# Two coupled defect orbitals: which changes raise the local density of states midway between the levels?

**Question.** I model two neighbouring defects in a gate oxide by one orbital each. The orbitals are orthonormal, both on-site energies are zero, and the hopping matrix element is $-t$, with an assumed $t$ = 0.2 eV. The levels lie at $\pm t$. I look at the density of states on orbital 1, per spin, at the midpoint $E=0$, smeared by a Lorentzian of assumed half-width $\eta$ = 0.02 eV. Does this density rise or fall, and by how much, if I make one of these changes?

- **A.** The hopping grows to an assumed $t'$ = 0.3 eV.
- **B.** The on-site energy of orbital 2 rises to an assumed $\Delta$ = 0.3 eV.
- **C.** A third orbital, identical to orbital 2, is attached to orbital 1 with the same hopping, and does not couple to orbital 2.
- **D.** Orbital 2 is coupled to a metal gate, which gives it an assumed level width (full width at half maximum, at $t=0$) of $\Gamma$ = 0.1 eV.

---

**Answer.** A and C lower it; B and D raise it. The signs follow from two properties of the local density of states on orbital 1: its second moment, and whether all its weight lies at a single value of $E^2$.

## The tool

Let $G_{11}(z)=[(z-H)^{-1}]_{11}$ with $H$ Hermitian. Expanding in eigenstates gives

$$G_{11}(z)=\int\frac{\rho_1(x)\,dx}{z-x},\qquad \rho_1(x)\ge 0,\qquad \int\rho_1(x)\,dx=1 .$$

For $z=E+i\eta$ with $\eta>0$, take the imaginary part:

$$-\frac1\pi\,\mathrm{Im}\,G_{11}(E+i\eta)=\int\rho_1(x)\,\frac{\eta/\pi}{(E-x)^2+\eta^2}\,dx>0 .$$

So $\mathrm{Im}\,G_{11}<0$ in the upper half-plane, which makes $-G_{11}$ a Herglotz function. The right-hand side is the smeared density you ask about. As $\eta\to0^+$ the Lorentzian, whose area is 1, becomes a delta function, and $\rho_1(E)=-\frac1\pi\mathrm{Im}\,G_{11}(E+i0)$ follows in the sense of distributions.

For a finite matrix and $|z|$ larger than every $|E_n|$, expanding $1/(z-x)$ gives

$$G_{11}(z)=\sum_{n\ge0}\frac{\mu_n}{z^{n+1}},\qquad \mu_n=\int x^n\rho_1(x)\,dx=(H^n)_{11}.$$

The moment $\mu_n$ sums all closed walks of $n$ steps from orbital 1, each weighted by the product of its matrix elements. With zero on-site energy on orbital 1 and $Z$ neighbours, $\mu_1=0$ and $\mu_2=Zt^2$.

## Reasoning: a floor set by the second moment

Write $S$ for the smeared density at $E=0$:

$$S=\frac{\eta}{\pi}\int\frac{\rho_1(x)}{x^2+\eta^2}\,dx .$$

With $u=x^2$ and $m=\mu_2$, the following identity holds:

$$\frac1{u+\eta^2}=\frac1{m+\eta^2}-\frac{u-m}{(m+\eta^2)^2}+\frac{(u-m)^2}{(u+\eta^2)(m+\eta^2)^2}.$$

Averaged over $\rho_1$, the middle term vanishes and the last is never negative. Hence

$$S\ \ge\ \frac{\eta}{\pi(\mu_2+\eta^2)},$$

with equality when all the weight sits at $x^2=\mu_2$. Your original pair has $\mu_2=t^2$ and levels at $\pm t$, so it lies on this floor. The predictions are:

- **A: down.** The pair stays symmetric, so it stays on the floor, and the floor sinks because $\mu_2$ grows to $t'^2$.
- **B: up.** A two-step closed walk goes to orbital 2 and back without using its on-site energy, so $\mu_2=t^2$ is unchanged. The levels are no longer at opposite energies, so $x^2$ takes two values and $S$ leaves the floor.
- **C: down.** There are two closed walks of two steps, so $\mu_2=2t^2$. Symmetry between the two neighbours leaves orbital 1 coupled to one combination of them, again a symmetric pair on its floor.
- **D: up.** The gate is attached to orbital 2, so a two-step walk from orbital 1 cannot use it and $\mu_2$ stays at $t^2$. The levels broaden, $x^2$ spreads, and $S$ leaves the floor.

## Calculation

Eliminating neighbours $j$ that do not couple to each other gives

$$G_{11}(z)=\frac{1}{z-\sum_j t_j^2/(z-\varepsilon_j)} .$$

**Original pair.** Here $G_{11}=z/(z^2-t^2)$, and setting $z=i\eta$ gives

$$S_0=\frac{\eta}{\pi(\eta^2+t^2)},$$

which is 0.158 per eV.

**A. Stronger hopping.** Replacing $t$ by $t'$ gives $S_A$ = 0.0704 per eV.

**B. Detuning.** The levels are

$$E_\pm=\frac\Delta2\pm R,\qquad R=\sqrt{\frac{\Delta^2}{4}+t^2}.$$

Their weights on orbital 1 follow from $\mu_0=1$ and $\mu_1=0$, that is, $w_++w_-=1$ and $w_+E_++w_-E_-=0$:

$$w_\pm=\frac12\left(1\mp\frac{\Delta}{2R}\right),\qquad S_B=\frac\eta\pi\left[\frac{w_+}{E_+^2+\eta^2}+\frac{w_-}{E_-^2+\eta^2}\right].$$

The lower level moves to −0.100 eV and carries weight 0.800; the upper moves to 0.400 eV and carries 0.200. The level nearer the midpoint has gained weight, and $S_B$ = 0.498 per eV. Lowering orbital 2 by $\Delta$ instead mirrors the levels about zero and gives the same $S_B$.

**C. A second neighbour.** Now $G_{11}=z/(z^2-2t^2)$, with poles at $\pm\sqrt2\,t$, and

$$S_C=\frac{\eta}{\pi(\eta^2+2t^2)},$$

which is 0.0792 per eV. The three-orbital matrix also has a level at $E=0$, but that level has no weight on orbital 1: $G_{11}$ has no pole there.

**D. Contact to the gate.** Take the coupling of orbital 2 to the gate to be independent of energy over a symmetric band whose width tends to infinity. For $\mathrm{Im}\,z>0$ the gate then adds

$$\lim_{W\to\infty}\int_{-W}^{W}\frac{\Gamma}{2\pi}\,\frac{dx}{z-x}=-\frac{i\Gamma}{2}$$

to the on-site energy of orbital 2. The local density becomes

$$\rho_1(E)=\frac1\pi\,\frac{t^2\,\Gamma/2}{(E^2-t^2)^2+E^2\Gamma^2/4},$$

whose area is 1 and whose second moment is $t^2$, as the walk argument requires. At $z=i\eta$,

$$S_D=\frac{\eta+\Gamma/2}{\pi\left[\eta(\eta+\Gamma/2)+t^2\right]},$$

which is 0.538 per eV. Because $\rho_1$ falls off as $E^{-4}$, its fourth moment diverges in this limit. The argument above needs just $\mu_0$ and $\mu_2$, which are finite.

## Result

| Change | $\mu_2$ | $S$ (per eV) | $S/S_0$ |
|---|---|---|---|
| none | $t^2$ | 0.158 | 1 |
| A: stronger hopping | $t'^2$ | 0.0704 | 0.447 |
| B: detuned neighbour | $t^2$ | 0.498 | 3.16 |
| C: second neighbour | $2t^2$ | 0.0792 | 0.502 |
| D: neighbour contacted | $t^2$ | 0.538 | 3.42 |

B and D both raise $S$, but sharpening the resolution separates them. As $\eta\to0^+$, $S_B$ goes to zero, because neither level lies at $E=0$. In D the density tends to

$$\rho_1(0)=\frac{\Gamma}{2\pi t^2},$$

which is 0.398 per eV for these model parameters. The detuned pair has moved a discrete level towards the midpoint; the contacted pair has states at the midpoint itself.

The detuned pair (B) and the contacted pair (D) are compared here with the original pair as $\eta$ varies, at fixed $t$ = 0.2 eV, $\Delta$ = 0.3 eV and $\Gamma$ = 0.1 eV. B and D cross just above the $\eta$ used in the table, so their values there are close. Towards smaller $\eta$, $S_B$ falls along with $S_0$, while $S_D$ levels off at $\Gamma/(2\pi t^2)$.

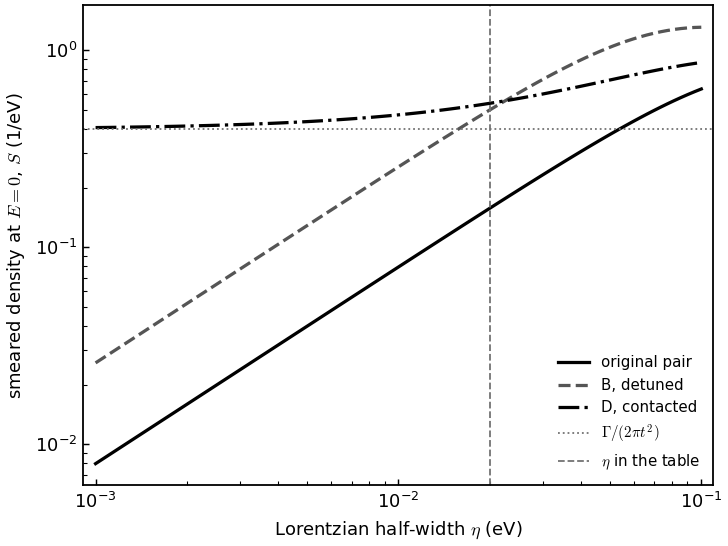

